\section*{Response of a rotating Morse oscillator}

\textbf{Question.} How do the vibrational spacing and the vibration--rotation coupling of a diatomic molecule respond to (a) a heavier isotope, (b) a deeper well, (c) a narrower well, (d) a longer bond? How does the spacing respond to (e) rotation?

\subsection*{Premises}

The nuclei, of reduced mass $\mu$, move nonrelativistically in a single Morse potential, without electronic angular momentum. Put $q=r-r_e$, $y=e^{-aq}$ and $A=ar_e$. For rotational quantum number $J$, the radial function $u$ ($r$ times the radial wavefunction) obeys
\begin{equation}
-\frac{\hbar^2}{2\mu}u''+\Big[D(1-y)^2+g\frac{r_e^2}{r^2}\Big]u=Eu,\qquad g=B_eJ(J+1).
\end{equation}
The energy zero is the bottom of the Morse well. All spectroscopic constants are energies:
\begin{equation}
B_e=\frac{\hbar^2}{2\mu r_e^2},\qquad \epsilon\equiv\omega_ex_e=\frac{\hbar^2a^2}{2\mu}=A^2B_e,\qquad \omega_e=2\sqrt{\epsilon D}.
\end{equation}

Two approximations define the Pekeris model. First, $r$ runs over the whole real line, with $u$ vanishing at both ends. Second, $(r_e/r)^2=(1-A^{-1}\ln y)^{-2}$ is replaced by its second-order Taylor polynomial about $y=1$, namely $c_0+c_1y+c_2y^2$ with
\begin{equation}
c_0=1-\frac3A+\frac3{A^2},\qquad c_1=\frac4A-\frac6{A^2},\qquad c_2=-\frac1A+\frac3{A^2}.
\end{equation}

\subsection*{Levels}

The effective potential becomes $D+gc_0-Py+Qy^2$, with $P=2D-gc_1$ and $Q=D+gc_2$. Require $P,Q>0$. Define
\begin{equation}
\xi=2y\sqrt{Q/\epsilon},\qquad \lambda_J=\frac{P}{2\sqrt{\epsilon Q}},\qquad s^2=\frac{D+gc_0-E}{\epsilon}.
\end{equation}
Then $(\xi\,\partial_\xi)^2u=(s^2-\lambda_J\xi+\xi^2/4)u$. Substituting $u=\xi^se^{-\xi/2}F$ gives Kummer's equation,
\begin{equation}
\xi F''+(2s+1-\xi)F'+(\lambda_J-s-\tfrac12)F=0.
\end{equation}
Decay at $\xi\to0$ selects $s>0$ and regular $F$. Decay at $\xi\to\infty$ makes $F$ a polynomial, $L_n^{(2s)}(\xi)$, so $s=\lambda_J-n-\tfrac12$ with $n=0,1,\dots$ Hence, for $\nu\equiv n+\tfrac12<\lambda_J$,
\begin{equation}\label{eq:pek-levels}
E_{nJ}=D+gc_0-\frac{\hbar^2a^2}{2\mu}\left[\frac{(2D-gc_1)\sqrt{2\mu}}{2a\hbar\sqrt{D+gc_2}}-n-\frac12\right]^2.
\end{equation}
The lowest vibrational spacing at fixed $J$ is
\begin{equation}\label{eq:pek-gap}
\Delta_J=E_{1J}-E_{0J}=P\sqrt{\epsilon/Q}-2\epsilon.
\end{equation}

Expand \eqref{eq:pek-levels} in $g$, using $c_0+c_1+c_2=1$ and $c_1+c_2=3/A-3/A^2$:
\begin{equation}
E_{nJ}=\omega_e\nu-\epsilon\nu^2+(B_e-\alpha_e\nu)J(J+1)+O(g^2),
\end{equation}
\begin{equation}\label{eq:pek-alpha}
\alpha_e=\frac{3B_e\omega_e}{2D}\Big(\frac1A-\frac1{A^2}\Big)=\frac{6\big[\sqrt{\omega_ex_eB_e^3}-B_e^2\big]}{\omega_e}.
\end{equation}
Thus $\delta=(\Delta_0-\Delta_1)/2$ equals $\alpha_e$ to leading order in $g$; it measures the coupling directly from the levels.

\subsection*{Prediction by reasoning}

Near its minimum the Morse potential is $D(a^2q^2-a^3q^3)$. To leading order in $\nu/\lambda_0$, the virial theorem and the vanishing of the mean force give
\begin{equation}
\langle q^2\rangle=\frac{\omega_e\nu}{2Da^2}=\frac{\hbar\nu}{a\sqrt{2\mu D}},\qquad
\langle q\rangle=\frac{3a}{2}\langle q^2\rangle=\frac{3\hbar\nu}{2\sqrt{2\mu D}}.
\end{equation}
Insert these in the averaged rotational constant $B_e(1-2\langle q\rangle/r_e+3\langle q^2\rangle/r_e^2)$. The two terms of \eqref{eq:pek-alpha} reappear: the mean stretch lowers the rotational constant and the spread raises it. The stretch wins for $A>1$. In terms of the independent parameters,
\begin{equation}
\omega_e\propto a\sqrt{D/\mu},\qquad \alpha_e\propto\mu^{-3/2}D^{-1/2}r_e^{-3}\,(1-1/A).
\end{equation}

Take a model hydride of the etch-gas kind, with the masses of $^1$H and $^{35}$Cl, 1.008 and 34.97 amu. Assume $D=4.5$ eV, $a=1.9$ \AA$^{-1}$ and $r_e=1.3$ \AA. All results below are the model's: $A=2.47$, $B_e=1.26$ meV, $\omega_e=372$ meV, $\epsilon=7.70$ meV, $\alpha_e=0.0377$ meV and $\Delta_0=357$ meV.

Multiply one parameter $p$ by $f$ and hold the others fixed. A quantity $X$ with exponent $S=\partial\ln X/\partial\ln p$ is predicted to change by the fraction $f^S-1$. Use the exponent of $\omega_e$ for $\Delta_0$ and that of $\alpha_e$ for $\delta$.

\begin{itemize}
\item[(a)] Replace $^1$H by $^2$H (2.014 amu), so $\mu$ grows by $f=1.94$. The vibration slows: $S=-1/2$. Both $B_e$ and the two moments shrink, so the coupling falls faster: $S=-3/2$.
\item[(b)] Raise $D$ by $f=1.1$. The well stiffens and the spacing grows: $S=1/2$. Both moments shrink at fixed $B_e$, so the coupling falls: $S=-1/2$.
\item[(c)] Raise $a$ by the same factor. The spacing grows: $S=1$. The stretch is unchanged while the opposing spread shrinks, so the coupling \emph{rises}: $S=1/(A-1)=0.680$.
\item[(d)] Raise $r_e$ by the same factor. The well is translated, so $\Delta_0$ stays fixed. Both $B_e$ and the relative stretch shrink, and the coupling falls: $S=-3+1/(A-1)=-2.32$.
\item[(e)] Raise $J$ from 0 to 10. The minimum moves to $y=P/2Q<1$, outward, where the Morse curvature is smaller. The spacing should shift by $-\alpha_eJ(J+1)=-4.152$ meV.
\end{itemize}

\subsection*{Calculation}

Evaluate \eqref{eq:pek-gap} at $J=0$ and $J=1$ for each changed parameter set. Entries are changes in percent.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Change & $\Delta_0$ predicted & $\Delta_0$ calculated & $\delta$ predicted & $\delta$ calculated\\
\hline
(a) $\mu$ & $-28.3$ & $-27.4$ & $-63.1$ & $-63.1$\\
(b) $D$ & $4.9$ & $5.1$ & $-4.7$ & $-4.7$\\
(c) $a$ & $10.0$ & $9.5$ & $6.7$ & $6.2$\\
(d) $r_e$ & $0$ & $0$ & $-19.8$ & $-20.2$\\
\hline
\end{tabular}
\end{center}

Every predicted sign holds. The differences in size follow from the formulas.

\emph{Spacing.} Here $\Delta_0=\omega_e(1-1/\lambda_0)$, with $\lambda_0=\sqrt{2\mu D}/(\hbar a)$. Changes (a) and (b) raise $\lambda_0$, so the calculated entries lie above the predictions. Change (c) lowers $\lambda_0$, so its entry lies below.

\emph{Coupling.} Since $\alpha_e$ is a pure power of $\mu$ and of $D$, the columns agree in (a) and (b). In (c) and (d) the term $1/(A-1)$ of the exponent decreases as $A$ grows, so the calculated entries lie below the predictions.

The calculated change in $\delta$ is compared with the prediction $f^S-1$ as one of $D$, $a$ and $r_e$ is multiplied by $f$, the others being held at the model hydride's values, $D=4.5$ eV, $a=1.9$ \AA$^{-1}$ and $r_e=1.3$ \AA, with $\mu$ fixed. The coupling rises with $a$ and falls with $D$ and $r_e$ over the whole range; for $D$ the prediction is indistinguishable from the calculation and is not drawn. For $a$ and $r_e$ the calculated curves touch the predictions at $f=1$ and lie below them on both sides, because the exponent decreases as $A$ grows.

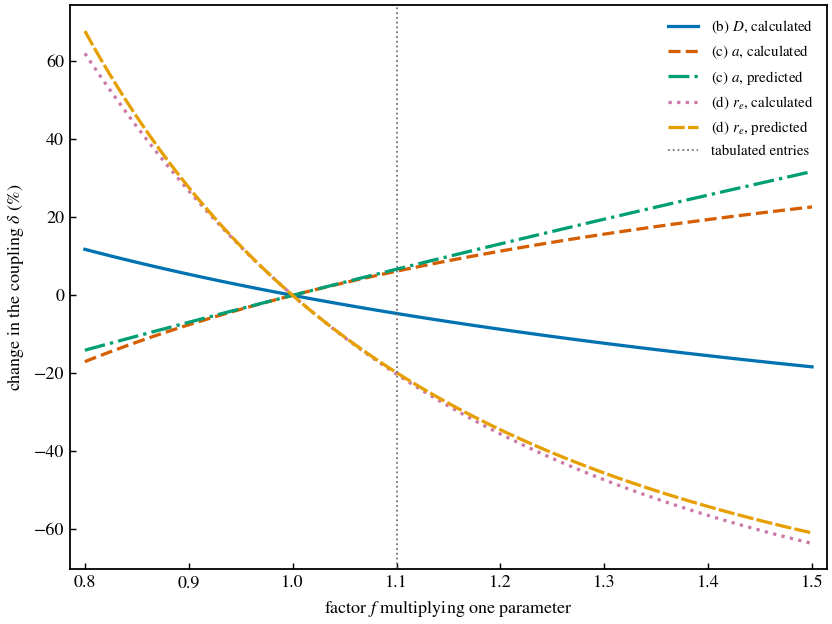

\emph{Rotation.} For (e), \eqref{eq:pek-gap} gives $\Delta_J-\Delta_0=-4.146$ meV. The next term in its expansion, $\omega_ec_2(2c_1+3c_2)g^2/(8D^2)=0.0059$ meV, accounts for the difference from the prediction.

Changes (b) and (c) both increase the force constant $2Da^2$, yet move the coupling in opposite directions. The change in force constant alone therefore does not fix the sign of the response of $\alpha_e$.